Student: The problem has a NiTi film pulling on a silicon spring, and it wants the film's modulus, transformation strain and entropy change from two temperature intervals and two displacements. Why is there an interval at all? At a given stress the two phases coexist at one temperature.

Lecturer: The stress isn't given: the spring changes it as the film transforms. Take a free-standing strip of film, of length L and cross-section A, anchored at one end and tied at the other to a linear spring of constant k. Stress σ and strain ε are positive in tension, and ε is counted from stress-free austenite, the high-temperature phase. A volume fraction ξ is martensite, and full conversion to martensite at fixed stress adds a strain e > 0. The entropy per volume of austenite exceeds that of martensite by s > 0.

The premises are these. Strains are small, the stress is uniaxial and uniform, and the temperature T is uniform. Both phases have the same Young's modulus Y, and Y, e and s are constants. Thermal expansion is left out, and the mixing of the phases costs no energy. The system sits at the minimum of its free energy, so there is no hysteresis.

Student: How do I compare a spring constant with a modulus?

Lecturer: The force is σA and the elongation is εL, so the spring acts on the strip like a modulus K = kL/A. Let ε₀ be the strain at which the spring would be relaxed, and T₀ the temperature at which the stress-free phases have equal free energy. Per volume of film, and up to a term that depends on T alone, strip and spring have the free energy

φ = ½Y(ε − eξ)² + ½K(ε₀ − ε)² + s(T − T₀)ξ.   (1)

Setting ∂φ/∂ε = 0 gives the force balance σ = Y(ε − eξ) = K(ε₀ − ε), and hence

ε = (Kε₀ + Yeξ)/(K + Y),   σ = M(ε₀ − eξ),   M = KY/(K + Y).   (2)

M is the modulus of film and spring in series. We take ε₀ > e, so the strip stays in tension. While both phases are present, ∂φ/∂ξ = 0 gives the Clausius–Clapeyron relation σe = s(T − T₀), or

T = T₀ + (Me/s)(ε₀ − eξ).   (3)

This is a minimum, because with ε eliminated ∂²φ/∂ξ² = Me² > 0. Each bit of martensite lowers the stress, so the next bit needs a lower temperature. From ξ = 0 to ξ = 1 the temperature falls by the width W, and the end of the strip moves by the stroke u:

W = e²KY/[s(K + Y)],   u = LeY/(K + Y).   (4)

Student: Why not W = e²K/s? The film lengthens by Le, the stress drops by Ke, and Clausius–Clapeyron turns that into a temperature.

Lecturer: That is the limit K ≪ Y. As the stress drops, the film also gives back elastic strain, so the spring moves by less than Le. In the opposite limit, a rigid clamp, the stroke vanishes and the width tends to e²Y/s. The preload ε₀ shifts the interval but appears in neither W nor u.

Student: Then I need K before I can use any data.

Lecturer: Each spring is a silicon cantilever along ⟨100⟩, loaded at its tip, with length ℓ, breadth b and thickness t in the direction of bending. Treat it as a slender Euler–Bernoulli beam at small deflection, so that k = Ebt³/(4ℓ³). Along that axis a cubic crystal has Young's modulus E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂). The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give E = 130 GPa.

There are two devices, both with ℓ = 1000 µm and b = 100 µm. Their strips are identical: L = 1000 µm, breadth 20 µm, thickness 2 µm. The spring thicknesses and the readings are as follows, where K after a number means kelvin.

Device 1: t₁ = 40 µm, W₁ = 13.7 K, u₁ = 28.7 µm
Device 2: t₂ = 60 µm, W₂ = 36.8 K, u₂ = 23.0 µm

The readings are made for the exercise and rounded as data are, so what we infer belongs to this model film and is no measurement of NiTi. Each width has a standard uncertainty of 0.2 K, each stroke one of 0.1 µm, and the four errors are independent. For now take E and the dimensions as free of error. They give K₁ = 5.20 GPa and K₂ = 17.6 GPa.

Student: There are three unknowns. Why not build a third spring and forget the strokes?

Lecturer: Because e and s enter the width through the single combination B = e²/s. Take the reciprocal of W in (4):

1/W = (1/B)(1/K + 1/Y).   (5)

However many springs you use, the points lie on one straight line in 1/K, and a line has two parameters. Doubling e and quadrupling s changes no width. Equating W(1/K + 1/Y) for our two devices gives

Y = (W₂ − W₁)/(W₁/K₁ − W₂/K₂),   B = W₁(1/K₁ + 1/Y).   (6)

A positive, finite Y requires 1 < W₂/W₁ < K₂/K₁. The two ratios are 2.69 and 3.38, so the data pass. The stroke of device 1 then separates e from s:

e = (u₁/L)(1 + K₁/Y),   s = e²/B.   (7)

The results are Y = 43.0 GPa, B = 2.95 K/GPa, e = 3.22 % and s = 0.351 MJ/(m³ K). We keep u₂ back for a test.

The width W from (4) is plotted against the spring modulus K on logarithmic axes, with Y and B held at these values. It follows the soft-spring line BK for K ≪ Y and levels off toward the rigid-clamp value BY = 127 K, and the two limits cross at K = Y. Both devices lie on the soft side, where Y shows only in how far their widths fall below the line BK, by 11 % and 29 %.

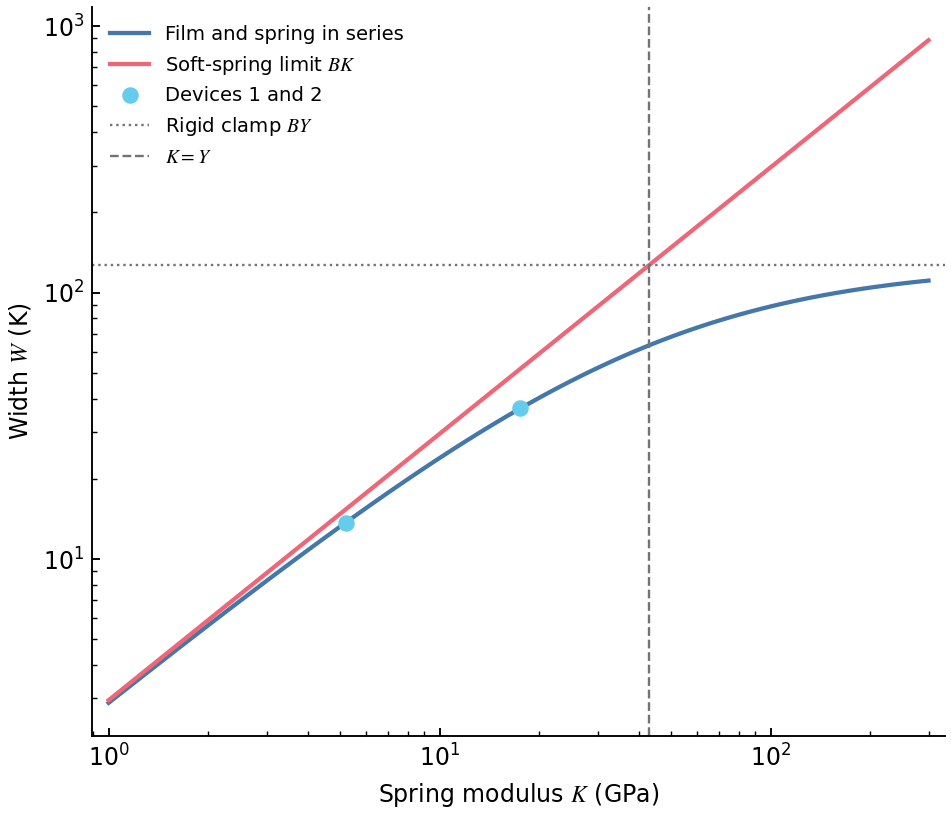

Student: The widths are good to 1.5 % and 0.54 %. Can't I quote Y to about the same precision?

Lecturer: Differentiate first. Define f = K/(K + Y), so that u = Le(1 − f). To first order in the errors, the logarithmic differentials of (4) are

δW/W = δB/B + f δY/Y + (1 − f) δK/K,
δu/u = δe/e + f δY/Y − f δK/K.   (8)

Write wᵢ = δWᵢ/Wᵢ and vᵢ = δuᵢ/uᵢ for the relative errors of device i, and set δK = 0. Subtracting the first line for device 1 from that for device 2 removes B:

δY/Y = (w₂ − w₁)/D,   D = f₂ − f₁.   (9)

Both f lie between 0 and 1, so 1/D exceeds 1 and the errors are amplified. Here f₁ = 0.108 and f₂ = 0.290, which makes 1/D = 5.5. Adding the two independent terms in quadrature gives Y an uncertainty of 8.6 %.

Student: Would other springs do better?

Lecturer: With x = K₁/Y and ρ = K₂/K₁ you have D = (ρ − 1)/(1 + ρ + ρx + 1/x). At fixed ρ this tends to zero for very soft springs, whose widths lose their dependence on Y, and for very stiff ones, whose widths become equal. It peaks at x = 1/√ρ, that is at K₁K₂ = Y², where D = (√ρ − 1)/(√ρ + 1). Our pair is softer than that. At the same ρ the smallest possible amplification of the relative errors in (9) is 1/D = 3.4.

Student: And for s = e²/B, do I double the relative uncertainty of e and add that of B in quadrature?

Lecturer: No. Quadrature needs independent errors, and e and B both inherit the error of Y. Put (9) back into (8) for device 1 and collect the terms by reading:

δe/e = v₁ − f₁(w₂ − w₁)/D,
δB/B = (f₂w₁ − f₁w₂)/D,
δs/s = 2δe/e − δB/B = 2v₁ − [(f₂ − 2f₁)w₁ + f₁w₂]/D.   (10)

Now the terms in v₁, w₁ and w₂ are independent, and quadrature gives 0.99 % for e, 2.3 % for B and 0.97 % for s. Your rule would give 3.1 % for s, because it misses the partial cancellation between 2δe/e and δB/B. The strain is better determined than the modulus because the error of Y reaches it multiplied by f₁.

Student: But you have matched three readings with three parameters, and that tests nothing about the premises. Suppose the film has a width of its own, with no spring at all.

Lecturer: Then give the mixture an energy. Add −½gξ(1 − ξ) to (1), with a constant g > −Me² in both devices so that the minimum survives. The term doesn't contain ε, so (2) and the strokes are unchanged. The condition on ξ becomes σe = s(T − T₀) + g(ξ − ½), and each width gains the same amount W₀ = g/s. If we overlooked a positive W₀, then (9) with wᵢ = W₀/Wᵢ shows that Y would come out too low, to first order by 25 % per kelvin of W₀.

Student: Then the modulus could be wrong by more than its error bar, and the two widths wouldn't tell me.

Lecturer: That is the job of u₂. The stress drop across the transformation is Δσ = Me = Ku/L = ku/A, which the stroke, the spring constant and the strip's cross-section give without Y, e or s: Δσ₁ = 149 MPa and Δσ₂ = 404 MPa. In terms of it,

W = W₀ + (e/s)Δσ.   (11)

Two points fix the intercept. With r = Δσ₂/Δσ₁, whose relative error is v₂ − v₁,

W₀ = (rW₁ − W₂)/(r − 1),
δW₀ = (r δW₁ − δW₂)/(r − 1) + r(W₂ − W₁)(v₂ − v₁)/(r − 1)².   (12)

The readings give W₀ = 0.15 ± 0.36 K. That is within one standard uncertainty of zero, so the data are consistent with g = 0.

Student: If the strokes don't depend on g, why not take Y from them?

Lecturer: You can. By (4), u(K + Y) is the same for both devices, which gives a second estimate

Y′ = (K₂u₂ − K₁u₁)/(u₁ − u₂),   δY′/Y′ = (v₂ − v₁)/D.   (13)

The error follows from the second line of (8), with D now evaluated at Y′. The result is Y′ = 44.6 ± 1.4 GPa, tighter than the value from the widths and within the uncertainty of that value. Don't count the agreement as a second test, though. W₀ = 0 means W₂/W₁ = K₂u₂/(K₁u₁), and putting that ratio into (6) turns Y into Y′.

Student: All of this still trusts the springs. What if both K are off by the same factor?

Lecturer: Multiply both by λ. Equations (6), (7) and (13) then return λY, λY′ and λs, and the same e. The ratio r doesn't change, so the test on W₀ can't detect the mistake. A common relative error in E or b passes one to one into Y and s, and a common relative error in t passes threefold.

An equal offset δt in both thicknesses acts differently, since δKᵢ/Kᵢ = 3δt/tᵢ is larger for the thinner beam. At fixed widths the first line of (8) gives

δY/Y = (3δt/D)[(1 − f₁)/t₁ − (1 − f₂)/t₂].   (14)

Taking both beams to be 0.2 µm thicker than they are raises the modulus inferred from the widths by 3.4 %.

Student: So my error bars are conditional on the springs as well as on the premises.

Lecturer: Yes. With the springs as stated and g = 0, the two widths and the first stroke give the model film Y = 43.0 ± 3.7 GPa, e = (3.22 ± 0.03) % and s = 0.351 ± 0.003 MJ/(m³ K), with errors correlated according to (9) and (10). The two strokes give the modulus as 44.6 ± 1.4 GPa whether or not g vanishes.